Solvent release through a perforated carrier: predicting the response

A wafer is bonded to a glass carrier by a layer of soluble adhesive. The carrier is pierced by holes of diameter 0.5 mm on a square grid of pitch p = 1.5 mm. Solvent enters through the holes and dissolves the adhesive outward from each of them. How does the release time t change, in sign and in size, when one parameter or condition is changed? At each stop, make your own prediction before reading on.

1. Premises

(i) Each hole, of radius a < p/2, serves one cell of the grid. The square cell is replaced by a circle of equal area, πb² = p². All cells are alike, and the wafer is released when the cleared region reaches the radius b.

(ii) The clock starts with the adhesive directly under the hole removed. The holes are flushed, so that the concentration of free solvent is held at c₀ at the radius a.

(iii) Wafer and glass are impermeable, and the gap between them keeps the thickness h of the adhesive. In the cleared gap the liquid is at rest, and solvent diffuses radially with a constant coefficient D, unaffected by dissolved polymer.

(iv) The dissolution front consumes all the free solvent that reaches it, so the concentration there is zero. Dissolving a unit volume of adhesive takes an amount q of solvent. The pure number β is defined as c₀/q.

(v) Diffusion is quasi-steady: at each moment the profile is the steady one for the present position of the front, and the solvent stored in the gap is left out of the balance. Each unit of cleared volume has consumed q and stores less than c₀, so the ratio of stored to consumed solvent is less than β. We take β ≪ 1.

2. The release time

Stop and predict. As the front moves outward, its circumference grows. Does it receive more solvent per second, or less?

Let r be the radius of the front and ρ a radius between a and r. In a steady state the same amount of solvent crosses every cylinder of area 2πρh per second, so ρ dc/dρ is constant. The profile with c = c₀ at ρ = a and c = 0 at ρ = r is

c(ρ) = c₀ ln(r/ρ)/ln(r/a).

Fick's law gives the outward supply per second,

J = −2πρhD dc/dρ = 2πhDc₀/ln(r/a).   (1)

The front receives less as it advances. The cleared ring acts as a diffusion resistance c₀/J = ln(r/a)/(2πhD), which grows with r.

An advance dr dissolves the volume 2πrh dr and uses q times that amount of solvent. Thus 2πrhq dr/dt = J, or

r ln(r/a) dr/dt = Dβ.   (2)

Integration from r = a to r = b gives

t = G/(Dβ), with G = (b²/2) ln(b/a) − (b² − a²)/4.   (3)

A second form is suited to reasoning. Let Λ be the mean of ln(r/a) over the area of the ring a < r < b, and let φ = a²/b² be the open fraction of the carrier. Since G is the integral of r ln(r/a) over r,

t = (b² − a²)Λ/(2Dβ), with Λ = ln(b/a)/(1 − φ) − 1/2.   (4)

The time is proportional to the area to be cleared multiplied by the mean resistance met in clearing it. The mean Λ is positive and depends on a and b through their ratio. It rises with b/a, because enlarging b adds rings whose logarithm exceeds that of every ring already counted.

For the reference case a = 0.250 mm, b = 0.846 mm and φ = 8.73 %. These give Λ = 0.836 and G = 0.273 mm². Take a model adhesive and solvent with the assumed values D = 1 × 10⁻⁹ m²/s and β = 0.05 at T₁ = 300 K. The reference time is then

t₀ = 91.1 min.

This time, and every time below, belongs to the model with its assumed parameters.

Define the sensitivity to a parameter y as S(y) = ∂ ln t/∂ ln y, with the other parameters fixed. If y is multiplied by a factor f, holding S at its reference value gives the estimate f^S for the factor by which t changes. We call this the power-law estimate.

3. Change the solvent supply

Stop and predict. What does doubling c₀ do? What does warming from 300 K to 330 K do, if β stays fixed and D follows the Arrhenius law D ∝ exp(−E/kT), with k the Boltzmann constant and an assumed activation energy E = 0.2 eV?

Reasoning. Doubling c₀ doubles the gradient at every position of the front, while the amount of solvent needed stays the same. The time should halve. Warming raises D, and with it the supply, so the time should fall. Its sensitivity is S(T) = −E/(kT), which is −7.74 at T₁, and the power-law estimate of the factor is 0.478.

Calculation. Equation (3) contains D and β as a product in the denominator, so S(D) = S(β) = −1. Doubling c₀ or D halves t, and doubling q doubles it. For warming to T₂,

t/t₀ = exp[(E/k)(1/T₂ − 1/T₁)] = 0.495,

and the time falls to 45.1 min. These factors do not contain a or b, so they hold for any hole pattern that meets the premises.

4. Change the adhesive thickness

Stop and predict. The layer is made twice as thick, so that there is twice as much adhesive to dissolve. Does release take twice as long?

Reasoning. The adhesive that has been removed leaves the channel through which the solvent arrives. Doubling h doubles the demand, but it also doubles the cross-section of that channel.

Calculation. The supply (1) and the solvent needed for an advance dr are both proportional to h, which cancels in (2). Hence S(h) = 0, and the time stays at 91.1 min. This cancellation rests on the flushed holes of premise (ii), which section 8 replaces.

5. Change the hole diameter

Stop and predict. The diameter is doubled at fixed pitch. The rim of each hole becomes twice as long and its area four times as large. Is the time divided by 2, by 4, or by something else?

Reasoning. Both factors in (4) fall: less area remains to be cleared, and the ratio b/a is smaller. The sign is therefore negative. For the size, differentiate G to get ∂G/∂a = −(b² − a²)/(2a). With G = (b² − a²)Λ/2 this becomes

S(a) = −1/Λ.   (5)

In the reference case S(a) = −1.20, and the power-law estimate for doubling is a factor of 0.436. As a grows, Λ falls and the slope (5) becomes more negative. The curve of ln t against ln a thus bends downward and lies below its tangent. The power-law estimate is an upper bound on t, for larger and for smaller holes alike.

Calculation. With a diameter of 1 mm, the area to be cleared is multiplied by 0.713 and Λ by 0.369. The product is t/t₀ = 0.263, below the bound, and t = 24.0 min. The time is divided by 3.80, while the open fraction rises to 34.9 %.

Halving the diameter instead gives t/t₀ = 1.87, against the bound 2.29, and t = 170 min. Halving the holes costs a smaller factor than doubling them gains, as the downward bend requires.

How far can the power-law estimate be trusted when the hole diameter changes? The plot shows the full result (3) and the estimate against the diameter 2a, on a logarithmic time axis, with p = 1.5 mm, D = 1 × 10⁻⁹ m²/s and β = 0.05 held fixed. The curves touch at the reference diameter of 0.5 mm, and on either side the estimate is too long, by a factor of 1.23 at 0.25 mm and of 1.66 at 1.0 mm.

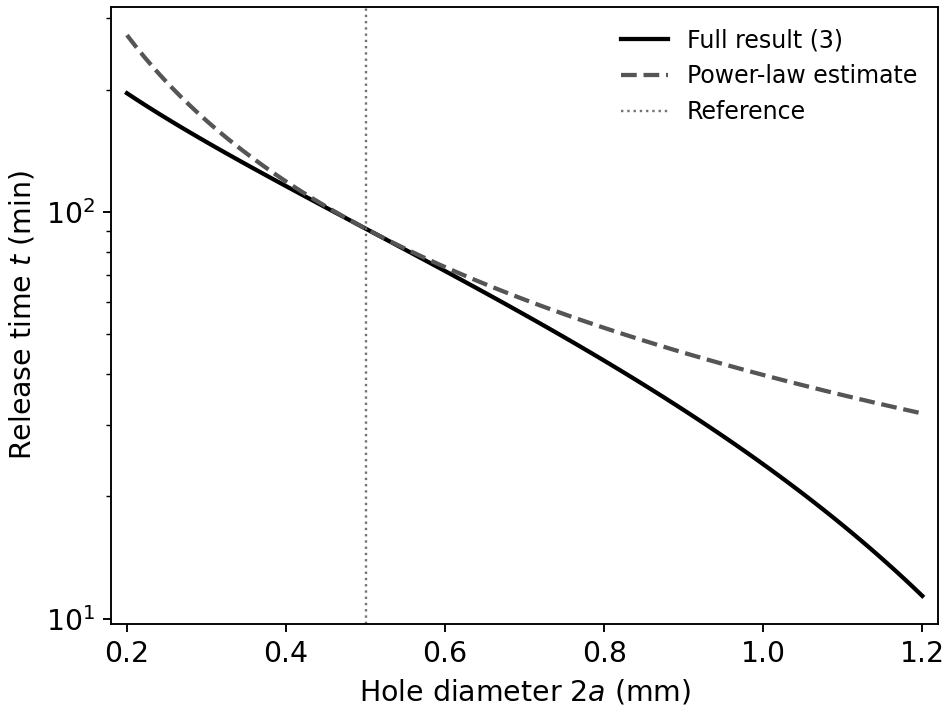

6. Change the pitch

Stop and predict. The pitch is widened from 1.5 mm to 2.0 mm with the holes unchanged. Does the time grow as the square of the pitch, more slowly, or faster?

Reasoning. The area b² − a² grows faster than b², because the part subtracted stays fixed. The mean Λ grows as well. The time must therefore grow faster than p². Differentiation gives ∂G/∂b = b ln(b/a). Since b is proportional to p, and since b² ln(b/a) = 2G + (b² − a²)/2 by (3),

S(p) = 2 + 1/Λ.   (6)

The reference value is 3.20. This slope falls as the pitch grows but stays above 2. The factor for the wider pitch should lie between the square law, 1.78, and the power-law estimate, 2.51.

Calculation. Equation (3) with b = 1.13 mm gives t/t₀ = 2.40, inside the predicted interval, and t = 219 min. Narrowing the pitch to 1.0 mm gives t/t₀ = 0.240 and t = 21.9 min.

Stop and predict. Now halve the diameter and the pitch together. Smaller holes lengthen the time and a smaller pitch shortens it. Which effect wins?

Reasoning. Adding (5) and (6) gives S(a) + S(p) = 2 for any pattern. The pitch wins, and the time should vary as the square of the common scale factor.

Calculation. The ratio b/a is unchanged, and so are φ and Λ. In (4) the area falls to a quarter, so t = t₀/4 = 22.8 min. This is shorter than the 24.0 min obtained by doubling the holes, and it removes no additional glass: there are four times as many holes, each with a quarter of the area.

7. Change the wafer size, then remove the holes

Stop and predict. The wafer radius R is reduced from 150 mm to 100 mm. What happens to t with the perforated carrier? What happens with an unperforated carrier, where solvent enters at the edge?

Reasoning. With holes, all cells clear at the same time. Their number does not enter (3), so t is unchanged. Without holes, h cancels as before and R is the one length left. The edge release time tₑ should then be proportional to R²/(Dβ), and should exceed t₀ by a factor of the order of (R/b)², which is 3.1 × 10⁴ for the larger wafer.

Calculation. Hold the concentration at c₀ at ρ = R and let the front move inward. The cleared ring now lies between r and R, and the inward supply is 2πhDc₀/ln(R/r). The balance at the front is −r ln(R/r) dr/dt = Dβ. Integration from r = R to r = 0 gives

tₑ = R²/(4Dβ).   (7)

For R = 150 mm, tₑ = 1.12 × 10⁸ s. The ratio tₑ/t₀ = R²/(4G) = 2.06 × 10⁴ is of the predicted order and is independent of D and β. The smaller wafer multiplies tₑ by 0.444 and leaves the perforated time as it was.

8. Stop flushing the holes

Replace the flushing of premise (ii) by a stagnant column of liquid in each hole, of cross-section πa² and of length L equal to the carrier thickness. The concentration is c₀ at the outer mouth. It is taken as uniform over the foot of the column and equal there to the concentration at the entrance to the gap. Diffusion along the column is one-dimensional and quasi-steady, with the same D, and changes in the solvent stored in the column are left out. Assume L = 0.7 mm and h = 0.02 mm.

Stop and predict. By how much does the time rise? Does the adhesive thickness still cancel? Is the finer pattern still faster than the one with doubled holes?

Reasoning. The column adds a resistance L/(πa²D) in series with the resistance ln(r/a)/(2πhD) of the gap. This is the same as adding to the logarithm the constant

K = 2hL/a² = 0.448.

The mean Λ becomes Λ + K, so the time should rise by the fraction K/Λ = 53.6 %. A thicker layer raises the demand without widening the column, so h should now lengthen the time. Halving diameter and pitch together leaves Λ unchanged and multiplies K by 4, so the fractional rise should be four times as large for the finer pattern as for the reference case.

Calculation. The balance (2) becomes r[ln(r/a) + K] dr/dt = Dβ. Integration from a to b gives the time with stagnant holes,

t′ = [G + hL(b²/a² − 1)]/(Dβ).   (8)

The results, with the flushed time first and the stagnant time second, are:

Reference case: 91.1 min and 140 min.
Adhesive twice as thick: 91.1 min and 189 min.
Hole diameter doubled: 24.0 min and 32.7 min.
Diameter and pitch both halved: 22.8 min and 71.6 min.

In the reference case t′/t₀ = 1.54, as predicted. The sensitivity to the adhesive thickness is now K/(Λ + K) = 0.349, and since t′ is linear in h, doubling the thickness multiplies it by 1.35. Doubling the carrier thickness has the same effect, because h and L enter (8) as a product.

The order of the two fast designs is reversed. The added term in (8) equals hL(1/φ − 1)/(Dβ), so it depends on the pattern through the open fraction alone. Halving diameter and pitch together leaves this term at 48.8 min, whereas doubling the holes cuts it to 8.70 min. In this model the finer pattern releases sooner when the holes are flushed, and the pattern with doubled holes releases sooner when they are stagnant.